EQUILIBRIUM RESIDUAL STRAIN ABOVE THE CRITICAL THICKNESS

Result

A film of thickness h grows on a thick substrate with misfit f. Misfit dislocations of Burgers length b relieve part of the misfit. If each dislocation carries a line energy that depends on h but not on the spacing of the lines, the total energy is lowest at the residual strain

e(h) = b (1 − ν cos²θ) [ln(h/b) + 1] / [8π (1 + ν) h cos λ]  for h > h_c,   (1)

e = f  for h ≤ h_c.   (2)

The misfit f does not occur in (1). It fixes the thickness h_c at which (1) takes over, through e(h_c) = f. This is also the thickness at which the forces on a threading dislocation balance.

Question

A layer of Si₁₋ₓGeₓ with x = 0.2 and thickness 200 nm lies on Si(001) in equilibrium. One condition is changed at a time. Does the residual strain rise, fall or stay, and by how much?

Short answer

1. Thickness doubled: the strain falls, but by less than half.
2. Thickness cut to 10 nm: the strain rises until it meets the misfit.
3. Germanium fraction raised to 0.3: the strain stays, and the dislocation lines move closer together.
4. Germanium fraction lowered to 0.01: the strain falls to the new misfit, and the lines vanish.
5. Mixed dislocations replaced by edge dislocations: the strain falls.
6. All elastic constants doubled: the strain stays, and the stress doubles.
7. Line energy cut off at the line spacing instead of the thickness: the strain falls, and it now depends on the misfit.

Conventions and premises

Strain and misfit are given as positive magnitudes; e has the same sense as f. Film and substrate form one isotropic elastic medium with shear modulus G and Poisson ratio ν. The substrate is thick enough to stay unstrained on average.

θ is the angle between the Burgers vector and the dislocation line. λ is the angle between the Burgers vector and the direction that lies in the interface at right angles to the line. The component b cos λ therefore relieves misfit.

Two families of parallel lines cross at right angles in the interface. Both screw senses occur equally often in each family, so that the mean in-plane shear is zero. The film energy is calculated from the mean strain. The energy per length of each line is taken as

E_l = G b² (1 − ν cos²θ) [ln(h/b) + 1] / [4π (1 − ν)].   (3)

The term 1 in the bracket is the convention for the core energy. Equation (3) is a premise at every line spacing: apart from the mean strain, the lines do not interact.

Proof

Step 1: film energy. Let e₁ and e₂ be the two in-plane normal strains. The free surface makes the normal stress zero, so the strain along the film normal is −ν(e₁ + e₂)/(1 − ν). Inserting this into the isotropic elastic energy gives, per area of film,

W_f = G h (e₁² + e₂² + 2ν e₁e₂)/(1 − ν).   (4)

For e₁ = e₂ = e this is M e² h, with the biaxial modulus M = 2G(1 + ν)/(1 − ν).

Step 2: dislocation energy. A family of spacing S₁ relieves the strain b cos λ/S₁, so that e₁ = f − b cos λ/S₁. Its line length per area is 1/S₁ = (f − e₁)/(b cos λ). The same holds for the second family. The energy of both families per area is

W_d = (2f − e₁ − e₂) E_l/(b cos λ).   (5)

Step 3: minimum. Setting the derivative of W_f + W_d with respect to e₁ to zero gives

2G h (e₁ + ν e₂)/(1 − ν) = E_l/(b cos λ).   (6)

The derivative with respect to e₂ gives the same equation with e₁ and e₂ exchanged. Subtracting the two equations gives (1 − ν)(e₁ − e₂) = 0, hence e₁ = e₂ = e. Equation (6) then reads

M e h b cos λ = E_l.   (7)

Inserting M and E_l cancels G and 1 − ν and leaves (1). The second derivatives of W_f form a matrix proportional to [[1, ν], [ν, 1]]. Its eigenvalues 1 + ν and 1 − ν are positive for 0 < ν < 1/2, and W_d is linear in the strains. The stationary point is therefore the unique minimum.

Step 4: where the minimum is allowed. The line length cannot be negative, so e ≤ f. If (1) gives a value above f, the energy still falls as both strains approach f from below. Because the energy is convex, its minimum then lies at e₁ = e₂ = f, and the film has no misfit lines. This is (2).

Step 5: critical thickness. Write

K = b (1 − ν cos²θ)/[8π (1 + ν) cos λ],  Λ = ln(h/b) + 1.

Then (1) is e = KΛ/h, and its slope is

de/dh = −K ln(h/b)/h².   (8)

For h > b the strain falls steadily from K/b towards zero. Each misfit f < K/b is thus met at one thickness h_c > b.

Step 6: force balance. Let a threading segment in a coherent film advance by dx on its slip plane and leave a misfit line of length dx behind. The slip plane makes an angle φ with the interface. The swept area is h dx/sin φ, and the biaxial stress M f does the work M f b cos λ sin φ per swept area. The total work is M f h b cos λ dx, while the new line costs E_l dx. Equality of the two is (7) with e = f, which gives the same h_c.

The reference state

The misfit is modelled as f = f₁x with an assumed coefficient f₁ = 0.04. The Burgers length is an assumed 0.38 nm. The isotropic model is assigned ν = C₁₂/(C₁₁ + C₁₂) from the compiled Si values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated); this gives ν = 0.279. Using this ratio for the alloy film as well is an assumption of the model. All strains below are the model's.

In one family the lines run along [1 −1 0], and the Burgers vectors of the two screw senses point along [−1 0 1] and [0 −1 1], which lie in the slip plane (111). In the other family the lines run along [1 1 0], and the Burgers vectors point along [−1 0 1] and [0 1 1], which lie in the slip plane (1 −1 1). In all four cases, scalar products of the unit vectors give cos θ = cos λ = 1/2 in magnitude. These are the mixed dislocations of the reference state.

The misfit is f = 0.800 %, and the critical thickness is h_c = 12.3 nm. At 200 nm, K = 0.0220 nm and Λ = 7.27, so that

e = 0.0799 %.

The relaxed fraction 1 − e/f is 90.0 %. The line spacing is S = b cos λ/(f − e) = 26.4 nm.

This spacing is smaller than the film thickness. At the reference state, the independence of the line energies therefore rests on premise (3) and not on a wide separation of the lines. Change 7 tests what this premise does to the strain.

Change 1: thickness doubled to 400 nm

Reasoning. The stress acts through the whole thickness, so the gain from one more line grows in proportion to h. The cost of the line grows as well, but only through the logarithm. Less strain is needed to pay for a line, and e falls. The growing logarithm keeps it from falling by a full half.

Calculation. From (1), with h replaced by 2h,

e(2h)/e(h) = (1/2)(1 + ln 2/Λ) = 0.548.

The strain falls from 0.0799 % to 0.0438 %. For small changes, (8) gives the logarithmic slope

d ln e/d ln h = −1 + 1/Λ = −0.862.

Change 2: thickness reduced to 10 nm

Reasoning. A thinner film stores less energy for a given strain, so a line pays for itself at a larger strain. The residual strain rises. It cannot rise above the misfit, since the lines can at most disappear.

Calculation. Equation (1) would give 0.940 %, which exceeds f = 0.800 %. The thickness also lies below h_c. Equation (2) applies: the film is coherent, with e = f. Relative to the reference state the strain grows by the factor 10.0, although the thickness shrinks by the factor 20.

Change 3: germanium fraction raised to x = 0.3

Reasoning. The balance (7) compares the cost of a line with the gain at the strain that is still present. It contains no record of the misfit from which the film started. More misfit thus calls for more lines until the same residual strain is reached.

Calculation. The misfit rises to 1.20 %, while e stays at 0.0799 %. The additional misfit is taken up entirely by dislocations:

Δ(1/S) = Δf/(b cos λ).

The spacing shrinks from 26.4 nm to 17.0 nm. The relaxed fraction rises from 90.0 % to 93.3 %. This rise comes from the larger denominator f and not from a lower residual strain.

Change 4: germanium fraction lowered to x = 0.01

Reasoning. While f stays above the strain from (1), lowering x removes lines and leaves e unchanged. Once f reaches that strain, the last lines are gone. From there on the residual strain follows the misfit downwards.

Calculation. The turning point at 200 nm follows from f₁x = e:

x = e/f₁ = 0.0200.

The new fraction lies below it. The film is coherent, and its strain is the misfit, 0.0400 %. The strain changes by the factor 0.500. The same answer follows from the critical thickness, which for this composition is 444 nm and exceeds the film thickness.

The residual strain stays at the misfit up to the critical thickness and then falls along a single curve shared by all compositions. Plotted is e from (1) and (2) against the film thickness for x = 0.3, 0.2 and 0.01, with mixed dislocations, b = 0.38 nm and ν = 0.279 held fixed. At 200 nm the two films richer in germanium have the same strain, while the third is still on its plateau.

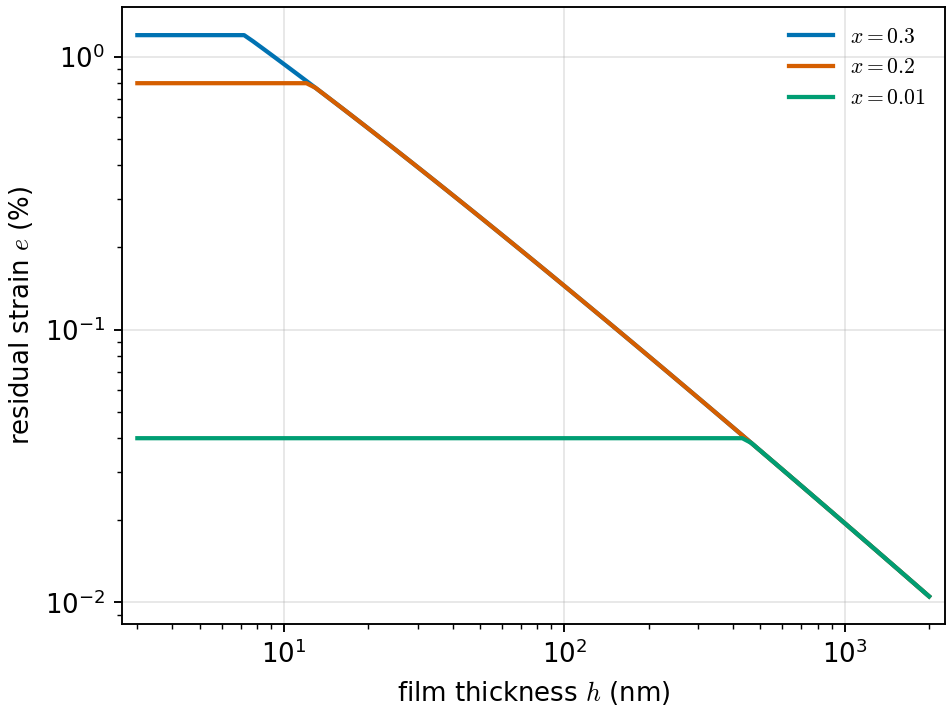

Change 5: edge dislocations instead of mixed ones

Let the Burgers vector keep its length but lie in the interface at right angles to the line. Then cos θ = 0 and cos λ = 1. The comparison concerns equilibrium energies and not the path by which such lines form.

Reasoning. Two effects oppose each other. An edge line costs more, since the reduction by ν cos²θ is lost. It also relieves twice as much misfit as the mixed line. For 0 < ν < 1/2 the cost rises by a factor below 8/7, so the doubled relief wins and e falls.

Calculation. The ratio of the two strains is

e_edge/e_mixed = (1/2)/(1 − ν/4) = 0.537.

The strain falls to 0.0430 %. The line spacing grows to 50.2 nm, because fewer lines are needed for the relief.

Change 6: all elastic constants doubled

Reasoning. Stiffer material stores more energy at a given strain, which favours relaxation. The dislocation becomes more expensive by the same factor, which opposes it. The two effects cancel.

Calculation. Doubling C₁₁ and C₁₂ in film and substrate leaves ν = C₁₂/(C₁₁ + C₁₂) unchanged and doubles G. Equation (1) contains ν but not G, so e stays at 0.0799 %. The critical thickness stays as well. The residual stress M e doubles, because M is proportional to G.

Change 7: line energy cut off at the spacing

In the reference state the lines are closer together than the film is thick. As an assumed alternative to (3), let the logarithm end at the spacing S whenever S < h, so that ln(h/b) is replaced by ln(S/b). Both families have the same spacing.

Reasoning. A shorter outer length makes each line cheaper. In addition, each new line reduces the spacing and thereby lowers the energy of the others. Both effects favour more lines and a smaller residual strain. A larger misfit brings the lines closer together, so e is no longer independent of f.

Calculation. Let p = 1/S. The line energy per area is proportional to p[ln(1/(pb)) + 1], whose derivative with respect to p is ln(1/(pb)) = ln(S/b). The term 1 drops out, and the minimum obeys

e = K ln(S/b)/h,  S = b cos λ/(f − e).   (9)

The second derivative of the total energy with respect to p is proportional to h b cos λ − K S. It is positive for all S ≤ h, because K < b cos λ. For S > h the energy of premise (3) still falls as lines are added. The solution of (9) is thus the minimum.

At the reference composition (9) gives S = 25.2 nm and

e = 0.0462 %,

which is 0.577 times the value from (1). At x = 0.3 the strain falls further, to 0.0414 %. Under this cut-off, the constancy found in change 3 is replaced by a decrease. The independence from the misfit is therefore a consequence of premise (3), in which the energy of a line does not depend on its neighbours.